\section*{Margin comments on the steady cluster spectrum with a monomer source}

\paragraph{Premises and conventions.}
A cluster of size $k$ consists of $k$ monomers, and $n_k(t)$ is the number of such clusters per unit volume. The gas is well mixed and the clusters are uncorrelated. Monomers are supplied at a constant rate $S>0$ per unit volume. Per unit volume and time there are $Kn_in_j$ collisions between clusters of different sizes $i$ and $j$, and $Kn_i^2/2$ collisions between clusters of the same size $i$. The kernel $K>0$ is independent of size. Each collision merges its two partners, and clusters neither break up nor evaporate. In Comments 1 to 5 nothing is removed at any finite size. The populations then obey the Smoluchowski equation
\begin{equation}\label{eq:rate}
\frac{dn_k}{dt}=S\,\delta_{k1}+\frac K2\sum_{i+j=k}n_in_j-Kn_kN,
\qquad N=\sum_{k\ge1}n_k ,
\end{equation}
where the first sum runs over ordered pairs of positive integers and the total number $N$ is taken to be finite.

\subsection*{Comment 1. Beside the factor $1/2$}

\textbf{Problem.} Explain why the gain term of \eqref{eq:rate} carries a factor $1/2$ and the loss term does not. Find $N(t)$ for a gas that is free of clusters at $t=0$.

\textbf{Solution.} The ordered sum contains an unlike pair twice and a like pair once, so the factor $1/2$ reproduces both collision rates. A collision between two clusters of size $k$ removes two of them. Its rate $Kn_k^2/2$ therefore gives a loss $Kn_k^2$, of the same form as the loss to any other size.

Summed over $k$, the gain terms give $KN^2/2$ and the loss terms give $KN^2$:
\begin{equation}\label{eq:number}
\frac{dN}{dt}=S-\frac K2N^2 .
\end{equation}
Each collision thus lowers the number of clusters by one. Separation of variables with $N(0)=0$ yields
\begin{equation}\label{eq:Ns}
N(t)=N_s\tanh\frac t\tau,\qquad
N_s=\sqrt{\frac{2S}{K}},\qquad
\tau=\frac{N_s}{S}=\sqrt{\frac{2}{SK}} .
\end{equation}
The number settles at $N_s$ without any sink, because merging balances the supply. In the convention that writes the gain term as $K'\sum n_in_j$, one has $K'=K/2$, and the same state has $N_s=\sqrt{S/K'}$.

\subsection*{Comment 2. Beside the choice of the root}

\textbf{Problem.} Find the steady $n_k$ in closed form. Show that the solution is unique and that its sum is $N_s$.

\textbf{Solution.} By \eqref{eq:number} a steady state has $N=N_s$. Put $n_k=N_sc_k$ and use $S=KN_s^2/2$. Equation \eqref{eq:rate} becomes
\begin{equation}\label{eq:rec}
2c_k=\delta_{k1}+\sum_{i+j=k}c_ic_j .
\end{equation}
The right side contains sizes below $k$ and no others, so the recursion fixes each $c_k$ in turn, which proves uniqueness. The first value is $c_1=1/2$. Half of all clusters are therefore monomers, whatever the values of $S$ and $K$.

Define $g(z)=\sum_{k\ge1}c_kz^k$ for $|z|\le1$. Multiplying \eqref{eq:rec} by $z^k$ and summing gives $2g=z+g^2$, with roots $1\pm\sqrt{1-z}$. The series has no constant term, so $g(0)=0$ selects
\begin{equation}\label{eq:g}
g(z)=1-\sqrt{1-z}.
\end{equation}
To write its coefficients, introduce
\begin{equation}\label{eq:T}
T_k=\frac1{4^k}\binom{2k}{k}=\frac{\Gamma(k+\frac12)}{\sqrt\pi\,\Gamma(k+1)},
\qquad T_0=1,\qquad \frac{T_k}{T_{k-1}}=\frac{2k-1}{2k}.
\end{equation}
The binomial series gives $\sum_{k\ge0}T_kz^k=(1-z)^{-1/2}$, which equals $2g'(z)$. Comparison of coefficients gives $kc_k=T_{k-1}/2$, and hence
\begin{equation}\label{eq:spectrum}
c_k=\frac{T_k}{2k-1}=T_{k-1}-T_k,\qquad
n_k=\sqrt{\frac{2S}{K}}\;\frac{T_k}{2k-1}.
\end{equation}
The coefficients are positive, so by monotone convergence their sum is $g(1)=1$, and $\sum_k n_k=N_s$ as required. The differences in \eqref{eq:spectrum} telescope to $\sum_{k\le\ell}c_k=1-T_\ell$. Thus $T_\ell$ is the fraction of clusters larger than $\ell$.

\subsection*{Comment 3. Beside the words ``for large $k$''}

\textbf{Problem.} Find the large-$k$ form of the spectrum and bound its error at every $k$.

\textbf{Solution.} Stirling's formula gives $\sqrt{\pi k}\,T_k\to1$. Then $c_k\sim k^{-3/2}/(2\sqrt\pi)$, and
\begin{equation}\label{eq:tail}
n_k\sim Ak^{-3/2},\qquad
A=\frac{N_s}{2\sqrt\pi}=\sqrt{\frac{S}{2\pi K}} .
\end{equation}
For the error, form two quotients from \eqref{eq:T}:
\begin{equation}
\frac{(k+1)T_{k+1}^2}{kT_k^2}=\frac{(2k+1)^2}{4k(k+1)}>1,\qquad
\frac{(k+\frac{3}{2})T_{k+1}^2}{(k+\frac12)T_k^2}=\frac{(2k+1)(2k+3)}{(2k+2)^2}<1 .
\end{equation}
The sequence $kT_k^2$ rises to $1/\pi$, while $(k+\frac12)T_k^2$ falls to the same limit. It follows that $\sqrt{2k/(2k+1)}<\sqrt{\pi k}\,T_k<1$. The ratio of the spectrum to the power law is
\begin{equation}
r_k=\frac{n_k}{Ak^{-3/2}}=\frac{2k}{2k-1}\sqrt{\pi k}\,T_k .
\end{equation}
Since $(2k)^3>(2k-1)^2(2k+1)$, the two bounds give
\begin{equation}\label{eq:rbound}
1<r_k<\frac{2k}{2k-1}.
\end{equation}
The power law lies below the spectrum at every size. The ratio is $1.772$ for monomers, $1.040$ at $k=10$ and $1.004$ at $k=100$.

\subsection*{Comment 4. Beside the exponent $3/2$}

\textbf{Problem.} Collisions conserve mass and the source keeps adding it. Show how a steady state is possible, and recover the exponent and amplitude of \eqref{eq:tail} from the mass balance.

\textbf{Solution.} Count mass in monomers and let $M_\ell=\sum_{k\le\ell}kn_k$. Multiply \eqref{eq:rate} by $k$ and sum up to $\ell$. By symmetry in $i$ and $j$, the gain term becomes $K\sum_{i+j\le\ell}i\,n_in_j$. It cancels the part of the loss term in which the product stays at or below $\ell$, leaving
\begin{equation}\label{eq:flux}
\frac{dM_\ell}{dt}=S-J_\ell,\qquad
J_\ell=K\sum_{i=1}^{\ell}i\,n_i\sum_{j>\ell-i}n_j .
\end{equation}
Here $J_\ell$ is the mass flux across the size $\ell$. In the steady state the inner sum is $N_sT_{\ell-i}$ and $i\,n_i=N_sT_{i-1}/2$, so
\begin{equation}
J_\ell=\frac{KN_s^2}{2}\sum_{i=1}^{\ell}T_{i-1}T_{\ell-i}=S .
\end{equation}
The last sum equals one because it is a coefficient of $[(1-z)^{-1/2}]^2=1/(1-z)$. The whole supply crosses every size and passes on to $\ell\to\infty$.

Now insert a trial spectrum $ak^{-\gamma}$ into the flux and replace the sums by integrals, which converge for $1<\gamma<2$:
\begin{equation}
Ka^2\int_0^\ell du\,u^{1-\gamma}\int_{\ell-u}^\infty dv\,v^{-\gamma}
=Ka^2\,\frac{B(2-\gamma,2-\gamma)}{\gamma-1}\,\ell^{\,3-2\gamma},
\end{equation}
with $B$ the Euler beta function. A flux independent of $\ell$ requires $\gamma=3/2$. Since $B(\frac12,\frac12)=\pi$, that flux is $2\pi Ka^2$, and equating it to $S$ gives $a=A$.

\subsection*{Comment 5. Beside the infinite mass}

\textbf{Problem.} Show that the steady spectrum holds infinite mass. Reconcile this with a gas that starts empty and has received the mass $St$ by time $t$.

\textbf{Solution.} By \eqref{eq:T}, $kT_k-(k-1)T_{k-1}=T_{k-1}/2=kc_k$. The mass sum telescopes to
\begin{equation}\label{eq:mass}
M_\ell=N_s\,\ell\,T_\ell\sim N_s\sqrt{\ell/\pi},
\end{equation}
which diverges with $\ell$.

For the time-dependent problem define $D(z,t)=\sum_kn_k(t)(1-z^k)$. Multiply \eqref{eq:rate} by $z^k$, sum, and subtract the result from \eqref{eq:number}:
\begin{equation}
\frac{\partial D}{\partial t}=S(1-z)-\frac K2D^2 .
\end{equation}
This is \eqref{eq:number} with $S$ replaced by $S(1-z)$, so the empty start gives
\begin{equation}
D(z,t)=N_s\sqrt{1-z}\,\tanh\!\Big(\sqrt{1-z}\,\frac t\tau\Big).
\end{equation}
At fixed $t$, the total mass is the limit of $D/(1-z)$ as $z$ rises to $1$, namely $N_st/\tau=St$. No mass is lost at any finite time. At fixed $|z|<1$ the square root has a positive real part, and $D\to N_s\sqrt{1-z}=N_s[1-g(z)]$ as $t\to\infty$. This convergence is uniform on smaller closed discs, so by Cauchy's formula each $n_k(t)$ tends to its value in \eqref{eq:spectrum}. The steady spectrum is a limit taken size by size, and the limits $t\to\infty$ and $\ell\to\infty$ cannot be interchanged in $M_\ell(t)/t$.

\subsection*{Comment 6. Beside ``removal at infinite size''}

\textbf{Problem.} Remove at once every collision product larger than a cutoff size $m$. Find the steady spectrum $\tilde n_k$ for $k\le m$, and show that it tends to \eqref{eq:spectrum} as $m\to\infty$.

\textbf{Solution.} Equation \eqref{eq:rate} still holds for $k\le m$, with $N$ replaced by $\tilde N=\sum_{k\le m}\tilde n_k$. Put $x=2S/(K\tilde N^2)$. The monomer equation gives $\tilde n_1=\tilde Nx/2$, and induction with \eqref{eq:rec} gives $\tilde n_k=\tilde Nc_kx^k$. These populations must add up to $\tilde N$, so
\begin{equation}\label{eq:cut}
\sum_{k=1}^mc_kx^k=1,\qquad
\tilde N=\frac{N_s}{\sqrt x},\qquad
\frac{\tilde n_k}{n_k}=x^{k-1/2}.
\end{equation}
The polynomial increases from zero without bound for $x>0$, so the first equation has one positive root.

Two balances locate this root. Let $R$ be the number of particles removed per unit volume and time. Each collision lowers the cluster number by one, and each removal lowers it by one more. Therefore
\begin{equation}\label{eq:R}
R=S-\frac K2\tilde N^2=S\Big(1-\frac1x\Big).
\end{equation}
The removed particles carry away the whole mass supply $S$, and each contains between $m+1$ and $2m$ monomers. Hence
\begin{equation}\label{eq:xbound}
\frac{S}{2m}\le R\le\frac{S}{m+1},\qquad
\frac{2m}{2m-1}\le x\le1+\frac1m .
\end{equation}
Insertion into \eqref{eq:cut} gives
\begin{equation}\label{eq:bracket}
1<\Big(\frac{2m}{2m-1}\Big)^{k-1/2}\le\frac{\tilde n_k}{n_k}
\le\Big(1+\frac1m\Big)^{k-1/2}<e^{k/m}.
\end{equation}
The cutoff lowers the total number of collision partners and raises each surviving population. At fixed $k$ the ratio tends to one as $m\to\infty$. In the same limit $R\to0$ while the removed mass stays $S$: a sink at infinite size takes mass but no number, in agreement with \eqref{eq:number}. At $k=m$ the two bounds tend to $\sqrt e$ and $e$, so the excess at the cutoff persists however large $m$ is.

Combining \eqref{eq:rbound} and \eqref{eq:bracket} gives
\begin{equation}\label{eq:window}
1<\frac{\tilde n_k}{Ak^{-3/2}}<\frac{2k}{2k-1}\,e^{k/m},
\end{equation}
which establishes the power law for $1\ll k\ll m$.

A flat valley at intermediate sizes marks the range in which the spectrum with a cutoff follows the power law. The figure shows $r_k$ and the bounds on $\tilde n_k/(Ak^{-3/2})$ obtained by multiplying it by the two inner bounds of \eqref{eq:bracket}, for an assumed cutoff $m=10000$ and with $k$ treated as continuous; none of the curves depends on $S$ or $K$. Without removal the ratio falls from $1.772$ towards one, whereas with removal it rises again and ends between $1.65$ and $2.72$ at $k=m$.

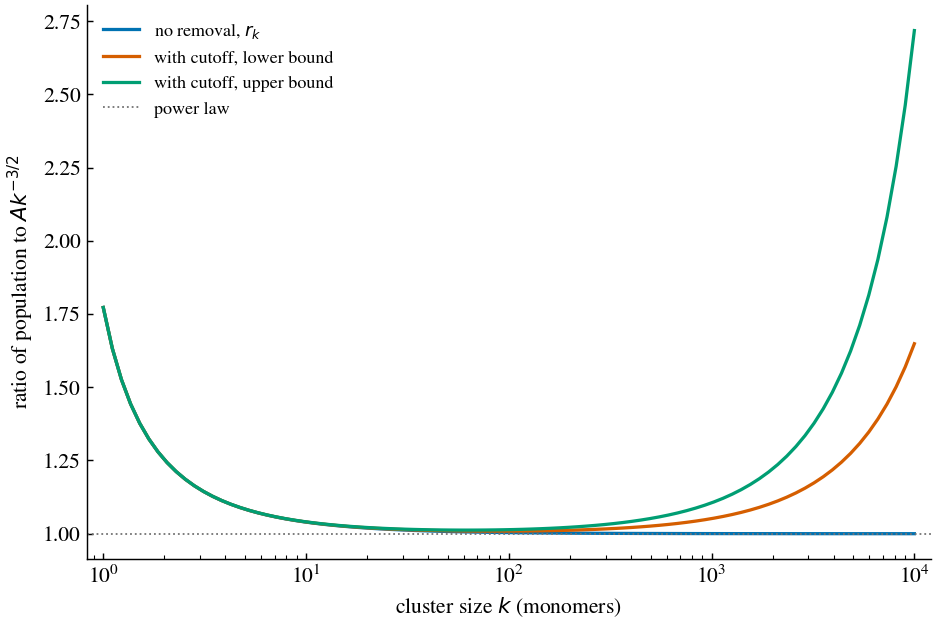

\subsection*{Comment 7. Beside the application: silica in an exhaust}

\textbf{Problem.} In a well-mixed zone of an exhaust line, silica units of mass $\mu=60.08$ amu form continuously at the rate $S=1.0 \times 10^{13}$ cm$^{-3}$\,s$^{-1}$. Treat them as the monomers of a model with an assumed kernel $K=5.0 \times 10^{-10}$ cm$^3$\,s$^{-1}$. The clusters are compact spheres of assumed density $\rho=2$ g\,cm$^{-3}$. Particles above an assumed cutoff of $m=10000$ units deposit at once, and smaller ones are lost neither to the walls nor with the flow. For this model find the steady number, the spectrum below the cutoff, the deposition rate and the airborne mass.

\textbf{Solution.} Equations \eqref{eq:Ns} and \eqref{eq:tail} give
\begin{equation}
N_s=2.00 \times 10^{11}\ \mathrm{cm^{-3}},\qquad
\tau=20\ \mathrm{ms},\qquad
A=5.64 \times 10^{10}\ \mathrm{cm^{-3}} .
\end{equation}
By \eqref{eq:cut} and \eqref{eq:xbound}, deposition lowers the total number below $N_s$ by a fraction of at most $1-(1+1/m)^{-1/2}=5.0 \times 10^{-5}$. The diameter of a cluster is $d_k=d_1k^{1/3}$, with $d_1=(6\mu/\pi\rho)^{1/3}=0.457$ nm, so the cutoff lies at $9.84$ nm.

The table lists the spectrum \eqref{eq:spectrum}, the power law \eqref{eq:tail} and the two inner bounds of \eqref{eq:bracket} on the factor by which deposition raises each population.
\begin{center}
\begin{tabular}{rccccc}
\hline
$k$ & $d_k$ (nm) & $n_k$ (cm$^{-3}$) & $Ak^{-3/2}$ (cm$^{-3}$) & lower bound & upper bound\\
\hline
$1$ & $0.457$ & $1.00 \times 10^{11}$ & $5.64 \times 10^{10}$ & $1.00003$ & $1.00005$\\
$10$ & $0.984$ & $1.85 \times 10^{9}$ & $1.78 \times 10^{9}$ & $1.00048$ & $1.00095$\\
$100$ & $2.12$ & $5.66 \times 10^{7}$ & $5.64 \times 10^{7}$ & $1.00499$ & $1.01000$\\
$1000$ & $4.57$ & $1.78 \times 10^{6}$ & $1.78 \times 10^{6}$ & $1.05125$ & $1.10511$\\
$10000$ & $9.84$ & $5.64 \times 10^{4}$ & $5.64 \times 10^{4}$ & $1.64870$ & $2.71801$\\
\hline
\end{tabular}
\end{center}

Silica deposits at the mass rate $\mu S=0.998$ mg\,m$^{-3}$\,s$^{-1}$. By \eqref{eq:xbound} it arrives as between $5.0 \times 10^{8}$ and $1.0 \times 10^{9}$ particles per cm$^3$ of gas and per second. By \eqref{eq:mass} and \eqref{eq:bracket} the airborne mass lies between $\mu N_smT_m$ and $e$ times that value, that is, between $1.13$ and $3.06$ mg\,m$^{-3}$. Division by $\mu S$ gives a mean airborne time of a silica unit between $1.13$ and $3.07$ s.

The logarithm of the upper bound in \eqref{eq:window} is convex in $k$, so on any interval of sizes the bound is largest at an end. From $k=10$ to $k=500$, that is, for diameters from $0.984$ to $3.62$ nm, the model spectrum therefore exceeds the power law by less than $5.4$ percent. Treating $k$ as continuous, with $dk=3k\,d\ln d$, the power law gives the number per logarithmic diameter interval in this window as
\begin{equation}
3k\cdot Ak^{-3/2}=3\sqrt{\frac{S}{2\pi K}}\,\Big(\frac{d_1}{d}\Big)^{3/2}.
\end{equation}
The root $x$ depends on $m$ alone, so at fixed $K$ and $m$ every $\tilde n_k$ is proportional to $\sqrt S$. Reducing the silica production to one quarter reduces the deposition rate to one quarter and halves the airborne population at every size below the cutoff.